## Ionic and electronic contributions to the differential capacity

**Conventions.** The composition $x$ is the number of inserted Li per formula unit of host, with one Li site per formula unit, so $0<x<1$. The elementary charge is $e>0$, and $V$ is the equilibrium voltage of the host against lithium metal. Chemical potentials are energies per particle. The host stays a single phase, and each inserted Li is split into an ion Li$^+$ and an electron, so that neutrality gives $x$ ions and $x$ added electrons per formula unit. The temperature in all numerical results is 298 K, where $kT=$ 25.7 meV.

### Problem 1. Two capacities in series

Show that the ionic and electronic parts of the inverse differential capacity add.

**Solution.** In a host at electrostatic potential $\phi$ the electrochemical potentials are

$$\tilde\mu_+=\mu_++e\phi,\qquad \tilde\mu_e=\mu_e-e\phi .$$

Equilibrium between the neutral atom and its two parts requires

$$\mu_{\rm Li}=\tilde\mu_++\tilde\mu_e=\mu_++\mu_e ,$$

from which $\phi$ has dropped out. The voltmeter reads the difference of $\tilde\mu_e$ between the terminals, $eV=\tilde\mu_e^{\rm metal}-\tilde\mu_e^{\rm host}$, while the electrolyte makes $\tilde\mu_+$ equal in the two electrodes. Adding the equal ionic terms gives

$$eV=\mu_{\rm Li}^{\rm metal}-\mu_{\rm Li}(x).$$

The metal term does not depend on $x$, hence

$$-e\frac{dV}{dx}=\frac{d\mu_+}{dx}+\frac{d\mu_e}{dx}.$$

Define $c=-dx/d(eV)$, $c_+=dx/d\mu_+$ and $c_e=dx/d\mu_e$, each a number of particles per energy and formula unit. Then

$$\frac1c=\frac1{c_+}+\frac1{c_e}.$$

The charge stored per volt and formula unit is $e^2c$, so this is the rule for capacitors in series. When both parts are positive, $c$ is smaller than either of them.

### Problem 2. The ionic term

The ions occupy their sites at random, with a site energy independent of $x$ and no interaction between them. Find $1/c_+$, and the full width at half maximum of $c(V)$ when $\mu_e$ is constant.

**Solution.** For $N$ sites there are $\binom{N}{Nx}$ arrangements. Stirling's formula for large $N$ gives the entropy per site

$$s=-k\,[x\ln x+(1-x)\ln(1-x)] .$$

With site energy $\varepsilon_+$, differentiation of $\varepsilon_+x-Ts$ yields

$$\mu_+=\varepsilon_++kT\ln\frac{x}{1-x},\qquad \frac1{c_+}=\frac{kT}{x(1-x)} .$$

If $\mu_e$ is constant, the voltage relation inverts to

$$x=\frac1{1+e^{e(V-V_0)/kT}},\qquad c=\frac{1}{4kT}\,\mathrm{sech}^2\frac{e(V-V_0)}{2kT},$$

where $V_0$ is the voltage at $x=1/2$. Half height requires $\cosh^2=2$, that is $e|V-V_0|/2kT=\ln(1+\sqrt2)$. The full width is therefore

$$\Delta V_1=\frac{4kT}{e}\ln(1+\sqrt2),$$

which equals 90.5 mV.

### Problem 3. Electrons on localised redox sites

Each formula unit now has one redox site of energy $\varepsilon_d$. It is empty or holds one electron of either spin; double occupation is excluded. The electrons are distributed independently of the ions and of each other. Find the slope and the peak width.

**Solution.** A site has one empty state and two occupied states, so the grand canonical occupation is

$$x=\frac{2e^{(\mu_e-\varepsilon_d)/kT}}{1+2e^{(\mu_e-\varepsilon_d)/kT}}
\quad\Rightarrow\quad
\mu_e=\varepsilon_d-kT\ln2+kT\ln\frac{x}{1-x}.$$

Spin shifts the voltage by a constant and leaves the slope unchanged. The electronic term equals the ionic one, and

$$-e\frac{dV}{dx}=\frac{2kT}{x(1-x)} .$$

Compared with Problem 2, $kT$ is replaced by $2kT$ throughout $c(V)$. The peak height falls from $1/4kT$ to $1/8kT$, and the width doubles to $\Delta V_2=2\Delta V_1$, or 181 mV. The area under $c$ against $eV$ stays equal to one.

The doubling rests on independence. Suppose instead that Li sites and redox sites are paired one to one and each electron sits on the partner of its own ion. The ionic arrangement then fixes the electronic one, the count is $\binom{N}{Nx}2^{Nx}$, and the total slope returns to $kT/[x(1-x)]$.

### Problem 4. Electrons in a rigid band

The electrons are now independent particles in a band that is empty at $x=0$ and whose shape and position do not depend on $x$. Its density of states $g(E)$ counts both spins per formula unit. Find $1/c_e$ in general, and in closed form for constant $g$ between $E=0$ and $E=W$.

**Solution.** With the Fermi function $f$,

$$x=\int g(E)f(E)\,dE,\qquad c_e=\frac{dx}{d\mu_e}=\int g(E)\left(-\frac{\partial f}{\partial E}\right)dE .$$

The electronic capacity is a thermal average of $g$ around $\mu_e$. For $T\to0$, with $g$ continuous at the Fermi energy $E_F$, it becomes $g(E_F)$, and

$$-e\frac{dV}{dx}=\frac{kT}{x(1-x)}+\frac1{g(E_F)}$$

holds when $g$ varies little over the thermal window around $E_F$.

The flat band shows what happens at an edge. Let $M=gW$ be the number of electrons it can hold and $\tau=gkT$. The integral is

$$x=\tau\ln\frac{1+e^{\mu_e/kT}}{1+e^{(\mu_e-W)/kT}} .$$

Since $W/kT=M/\tau$, solving for $\mu_e$ gives

$$\mu_e=kT\ln\frac{e^{x/\tau}-1}{1-e^{(x-M)/\tau}},$$

and differentiation gives

$$\frac1{c_e}=\frac1g\left[\frac1{1-e^{-x/\tau}}+\frac1{e^{(M-x)/\tau}-1}\right].$$

For $0<x<M$ and $T\to0$ the bracket tends to one, which recovers $1/g$. For $x\to0$ at fixed $T$ the first term tends to $kT/x$: the few electrons near the band bottom behave as a classical gas.

### Problem 5. Li$_x$TiS$_2$ filling the t$_{2g}$ band

Model Li$_x$TiS$_2$ by the random ions of Problem 2 and a flat rigid t$_{2g}$ band, empty at $x=0$, with an assumed width $W=$ 2 eV. Find the two contributions to the slope, the composition up to which the electronic one is certain to be larger, and the voltage drop from $x_a=$ 0.1 to $x_b=$ 0.9.

**Solution.** Three t$_{2g}$ orbitals per Ti with two spins give $M=6$. Hence $g=6/W=$ 3.00 states per eV and formula unit, $1/g=$ 333 meV, and $\tau=$ 0.0770. Insertion up to $x=1$ fills one sixth of the band. The top-edge term in the bracket grows with $x$ and reaches 6.5 × 10⁻²⁹ at $x=1$; it is dropped from the printed formula but kept in the numbers:

$$-e\frac{dV}{dx}=\frac{kT}{x(1-x)}+\frac{W}{6}\,\frac1{1-e^{-x/\tau}} .$$

For $x>3\tau=$ 0.231 the last factor lies between 1 and $1/(1-e^{-3})=$ 1.0524, and the electronic term is close to $W/6$.

Slopes in meV, numerically equal to $-dV/dx$ in mV:

| $x$ | ionic | electronic, band | sum, band | sum, localised sites |
|---|---|---|---|---|
| 0.05 | 541 | 698 | 1240 | 1080 |
| 0.5 | 103 | 334 | 437 | 205 |
| 0.95 | 541 | 333 | 874 | 1080 |

*Which term is larger.* With $y=x/\tau$, the ratio of electronic to ionic term is

$$r=(1-x)\,\frac{y}{1-e^{-y}},\qquad \frac{y}{1-e^{-y}}=\frac y2+\frac y2\coth\frac y2 .$$

Because $z\coth z>1$ for $z>0$, the fraction exceeds $1+y/2$; it also exceeds $y$. The first bound gives $r>1$ for $x<1-2\tau$. The second gives $r>1$ wherever $x(1-x)\ge\tau$, that is between the two roots $\tfrac12(1\mp\sqrt{1-4\tau})$. For the present $\tau$ these ranges overlap, so the electronic term is larger for every $x$ up to

$$x^*=\tfrac12\left(1+\sqrt{1-4\tau}\right),$$

which is 0.916. At $x=$ 0.95 the ionic term is the larger one.

*The two ends.* As $x\to0$ the sum tends to $2kT/x$, the same doubled slope as for localised sites, because dilute electrons and dilute ions each contribute $kT/x$. As $x\to1$ the ionic sites run out while the band does not, and the divergence is the single $kT/(1-x)$. Localised sites give $2kT/(1-x)$ there. In this model the full end of the curve therefore distinguishes band electrons from independent localised ones, whereas the leading term at the dilute end does not.

The change from a doubled divergence at the dilute end to a single one at the full end is illustrated by plotting the two terms and their sums against $x$, for $T=$ 298 K and $W=$ 2 eV. The ionic and electronic terms both rise towards $x=0$, but only the ionic one rises towards $x=1$. It overtakes the electronic term at $x^*=$ 0.916, and there the sum for the band also drops below that for localised sites.

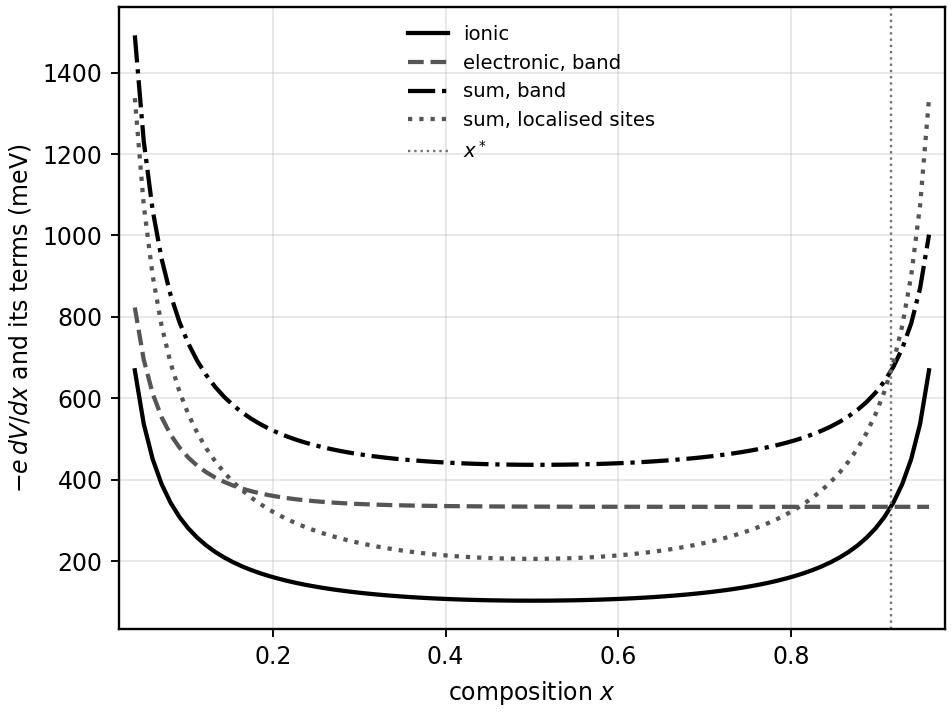

*The voltage drop.* Integrating the two terms between $x_a$ and $x_b$ gives

$$e\,[V(x_a)-V(x_b)]=kT\ln\frac{x_b(1-x_a)}{x_a(1-x_b)}+\mu_e(x_b)-\mu_e(x_a),$$

with $\mu_e$ from Problem 4. The ionic part is 113 mV and the electronic part 275 mV, together 388 mV. Independent localised sites would give twice the ionic part, 226 mV. For the assumed bandwidth, the larger share of the sloping voltage comes from raising the Fermi level through the t$_{2g}$ band.